# Appendix: Straight macroparticle paths in a curved arc filter, inferred from deposit widths

## Geometry, premises and data

A titanium cathodic arc feeds a duct shaped as a sector of a torus with circular cross-section. The major radius $R$ runs from the torus axis to the centre line of the tube, and the minor radius $a$ is the inner radius of the tube, with $R>a>0$. Both are unknown. The task is to infer them from macroparticle deposits, and to decide whether the bend of the duct blocks every straight path.

Cylindrical coordinates $(\rho,\varphi,z)$ are taken about the torus axis, with the midplane at $z=0$. The duct interior obeys $(\rho-R)^2+z^2\le a^2$. The entrance lies in the half-plane $\varphi=0$ and the exit in the half-plane $\varphi=\Theta$, where $\Theta$ is the bend angle.

The premises are these:

- Macroparticles travel in straight lines and stay where they strike the wall.
- They leave every point of the entrance in every direction into the duct.
- A path that grazes the wall counts as open.

A thin witness plate is placed across the duct in a half-plane $\varphi=\Theta_i$, one plate per run. On each plate the width $w_i$ of the macroparticle deposit is read along the midplane, from the outer wall inwards. The following readings are made for the exercise and rounded to half a millimetre.

| Plate | Angle $\Theta_i$ (degrees) | Deposit width $w_i$ (mm) | Use |
|---|---|---|---|
| 1, at the exit | 90 | 62.5 | inference |
| 2 | 60 | 99.0 | inference |
| 3 | 75 | 88.5 | check |

Each width has a standard uncertainty $\sigma_w$ of 0.5 mm, and the errors are independent. The plate angles are taken as exact until their influence is derived below. On all three plates a clean strip remains between the deposit and the inner wall.

## Which points a straight path can reach

Let
$$u=R-a,\qquad v=R+a,\qquad \alpha=\arccos\frac{u}{v}.$$
Every point of the duct has $u\le\rho\le v$. The projection of a straight path onto the midplane therefore lies in the annulus between the circles of radius $u$ and $v$.

Consider a path from the entrance, at radius $\rho_0$, to a plate at angle $\Theta>0$, at radius $\rho$. Let $p$ be the distance from the axis to the line that carries the projected path, and define $\beta=\arccos(u/\rho)$. There are two cases.

**The foot of the perpendicular lies on the path.** The foot is then a point of the annulus, so $p\ge u$. The angles on its two sides add:
$$\Theta=\arccos\frac{p}{\rho_0}+\arccos\frac{p}{\rho}\le\arccos\frac{u}{v}+\arccos\frac{u}{\rho}=\alpha+\beta .$$

**The foot lies outside the path.** Let $\rho_<$ and $\rho_>$ be the smaller and larger of the two end radii. The angles now subtract:
$$\Theta=\arccos\frac{p}{\rho_>}-\arccos\frac{p}{\rho_<}.$$
For $p<\rho_<$ the derivative with respect to $p$ is $(\rho_<^2-p^2)^{-1/2}-(\rho_>^2-p^2)^{-1/2}>0$. The difference is thus bounded by its value at $p=\rho_<$, which gives $\Theta\le\arccos(\rho_</\rho_>)\le\alpha\le\alpha+\beta$.

Both cases require $\Theta\le\alpha+\beta$. In the midplane this condition is also sufficient. Through the plate point draw the line tangent to the inner circle, with the tangent point at angle $\Theta-\beta$. It meets the entrance half-plane at
$$\rho_0=\frac{u}{\cos(\Theta-\beta)}.$$
Since $-\alpha\le\Theta-\beta\le\alpha$, this radius lies between $u$ and $v$, and the path stays in the annulus.

Three ranges follow:

1. For $\Theta\le\alpha$ every midplane point of the plate is reached, and no clean strip remains.
2. For $\alpha<\Theta\le2\alpha$ the reached midplane points have $\rho\ge u/\cos(\Theta-\alpha)$.
3. For $\Theta>2\alpha$ no point of the plate is reached, because $\beta\le\alpha$ everywhere on it.

The bend angle beyond which all straight paths are blocked is therefore
$$\Theta_c=2\arccos\frac{R-a}{R+a}.$$
Since $\tan^2(\alpha/2)=(1-\cos\alpha)/(1+\cos\alpha)=a/R$, an equivalent form is
$$\Theta_c=4\arctan\sqrt{a/R}.$$

## From the widths to the radii

In the second range the deposit extends from $u/\cos(\Theta_i-\alpha)$ to $v$. With $u=v\cos\alpha$ its width is
$$w_i=v\left[1-\frac{\cos\alpha}{\cos(\Theta_i-\alpha)}\right]
=\frac{2v\sin(\Theta_i/2)\,\sin(\alpha-\Theta_i/2)}{\cos(\Theta_i-\alpha)} .$$
The second form vanishes at $\Theta_i=2\alpha$, in agreement with the blocking condition.

The clean strips and the presence of deposits place all three plates in the second range. Let $t=\tan\alpha$. Division of $\cos(\Theta_i-\alpha)$ by $\cos\alpha$ gives $\cos\Theta_i+t\sin\Theta_i$, so for the angles of plates 1 and 2
$$w_1=v\left(1-\frac1t\right),\qquad
w_2=v\left(1-\frac{2}{1+\sqrt3\,t}\right).$$
The ratio $r=w_1/w_2$ no longer contains $v$:
$$r=\frac{(t-1)(1+\sqrt3\,t)}{t(\sqrt3\,t-1)} .$$
Clearing the denominator yields
$$\sqrt3(1-r)t^2+(1+r-\sqrt3)t-1=0 .$$
For $r<1$ the product of the two roots is negative, so there is one positive root:
$$t=\frac{\sqrt3-1-r+\sqrt{(1+r-\sqrt3)^2+4\sqrt3(1-r)}}{2\sqrt3(1-r)} .$$
The scale and the radii then follow from
$$v=\frac{w_1}{1-1/t},\qquad R=\frac v2(1+\cos\alpha),\qquad a=\frac v2(1-\cos\alpha).$$

The readings give $r=$ 0.6313 and $t=$ 1.333, hence $\alpha=$ 53.12° and $v=$ 250.3 mm. The inferred radii are $R=$ 200.3 mm and $a=$ 50.0 mm. The angle $\alpha$ is smaller than the angle of plate 2, as its clean strip requires.

The critical bend angle is $\Theta_c=$ 106.2°. The exit plate stands at 90°, so this duct leaves straight paths open. Its bend is short of the critical angle by 16.2°.

## How the reading errors carry through

Let $\epsilon_i=\delta w_i/w_i$ be the relative reading errors. To first order, the logarithm of the width formula gives
$$\epsilon_i=\frac{\delta v}{v}+S_i\,\delta\alpha,\qquad
S_i=\frac{\cos(\Theta_i/2)}{\cos(\Theta_i-\alpha)\sin(\alpha-\Theta_i/2)} .$$
Here $S_1=$ 6.26 and $S_2=$ 2.22. Solving the two equations for plates 1 and 2,
$$\delta\alpha=\frac{\epsilon_1-\epsilon_2}{S_1-S_2},\qquad
\frac{\delta v}{v}=\frac{S_1\epsilon_2-S_2\epsilon_1}{S_1-S_2} .$$
The difference $S_1-S_2$ in the denominator shows why two different plate angles are needed: equal angles would give equal sensitivities and leave $\alpha$ undetermined.

With $T=\tan(\alpha/2)$, differentiation of the expressions for the radii gives
$$\frac{\delta R}{R}=\frac{\delta v}{v}-T\,\delta\alpha,\qquad
\frac{\delta a}{a}=\frac{\delta v}{v}+\frac{\delta\alpha}{T},$$
and therefore
$$\frac{\delta R}{R}=\frac{(S_1+T)\epsilon_2-(S_2+T)\epsilon_1}{S_1-S_2},$$
$$\frac{\delta a}{a}=\frac{(S_1-1/T)\epsilon_2-(S_2-1/T)\epsilon_1}{S_1-S_2}.$$

Independent errors add in quadrature, each coefficient being multiplied by $\sigma_w/w_i$. For the critical angle this means
$$\sigma(\Theta_c)=\frac{2}{|S_1-S_2|}\sqrt{\frac{\sigma_w^2}{w_1^2}+\frac{\sigma_w^2}{w_2^2}},$$
in radians. The results are:

| Quantity | Inferred value | Standard uncertainty |
|---|---|---|
| $R$ (mm) | 200.3 | 2.0 |
| $a$ (mm) | 50.0 | 0.3 |
| $\Theta_c$ (degrees) | 106.2 | 0.3 |

The gap between $\Theta_c$ and the actual bend equals 60 standard uncertainties. Within the premises, the reading errors do not put the open line of sight in doubt.

The errors of $R$ and $a$ come from the same two readings and are correlated. From $\tan(\alpha/2)=\sqrt{a/R}$,
$$\delta\Theta_c=\sin\alpha\left(\frac{\delta a}{a}-\frac{\delta R}{R}\right).$$
The covariance of the two relative errors is positive for these data, so part of the error cancels in the difference. Treating the tabulated uncertainties of $R$ and $a$ as independent would give 0.52° for $\sigma(\Theta_c)$, in place of 0.27°.

### Error of a plate angle

A small error in the position of a plate shifts its deposit width by
$$\delta w_i=-v\,\frac{\cos\alpha\,\sin(\Theta_i-\alpha)}{\cos^2(\Theta_i-\alpha)}\,\delta\Theta_i .$$
For the exit plate, an angular error of 0.20° changes the width by as much as $\sigma_w$. Taking the plate angles as exact thus requires that the exit plate be aligned to well within this angle.

## Check with the third plate

Plate 3 was not used in the inference. Its predicted width, from the width formula with the inferred $v$ and $\alpha$, is 88.4 mm. The error of this prediction follows from $\delta w_3/w_3=\delta v/v+S_3\,\delta\alpha$:
$$\frac{\delta w_3}{w_3}=\frac{(S_3-S_2)\epsilon_1+(S_1-S_3)\epsilon_2}{S_1-S_2} .$$
This gives a standard uncertainty of 0.38 mm for the prediction. Adding the independent reading error of plate 3 in quadrature gives 0.63 mm for the difference between reading and prediction. The reading of 88.5 mm differs from the prediction by less than that, so the third plate is consistent with the inferred torus.

The deposit width falls ever more steeply between $\alpha$ and $\Theta_c$, where it reaches zero. The curve shows the width in the midplane against the plate angle, with $v=$ 250.3 mm and $\alpha=$ 53.12° held at their inferred values. Plates 1 and 2 lie on it by construction, while the reading of plate 3 is the independent check.

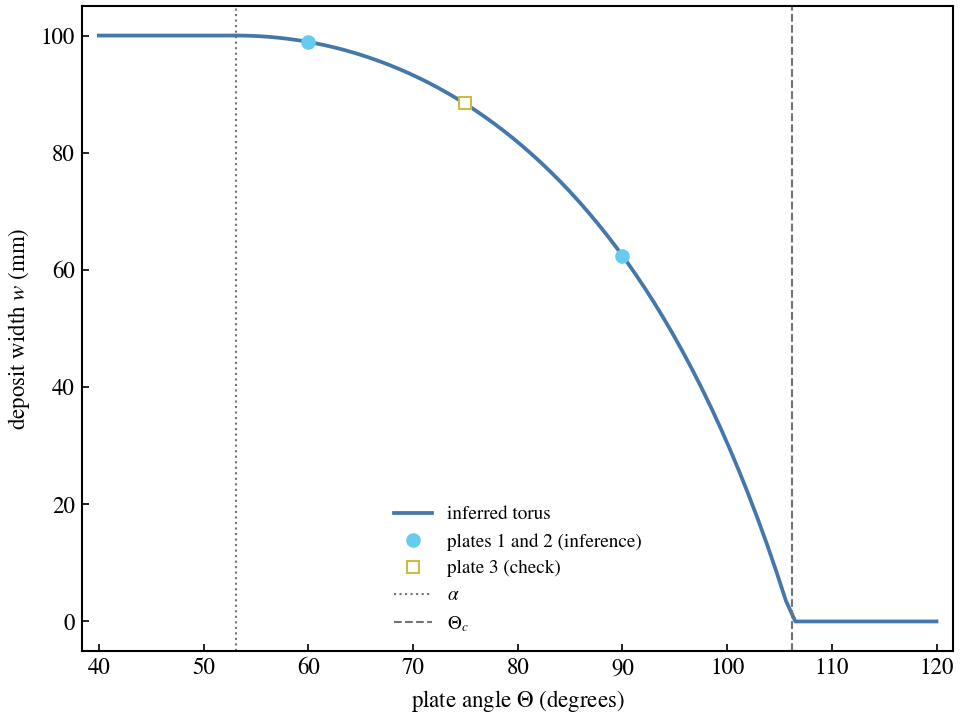

## Consequence for the duct

The condition $\Theta>4\arctan\sqrt{a/R}$ can be solved for the major radius. For $0<\Theta<\pi$ it reads
$$R>\frac{a}{\tan^2(\Theta/4)} .$$
If the bend stays at 90° and the tube keeps the inferred minor radius, all straight paths are blocked once $R$ exceeds 291.7 mm. The standard uncertainty of this bound is 1.6 mm, since the bound is proportional to $a$. If instead both inferred radii are kept, the bend must exceed $\Theta_c=$ 106.2°.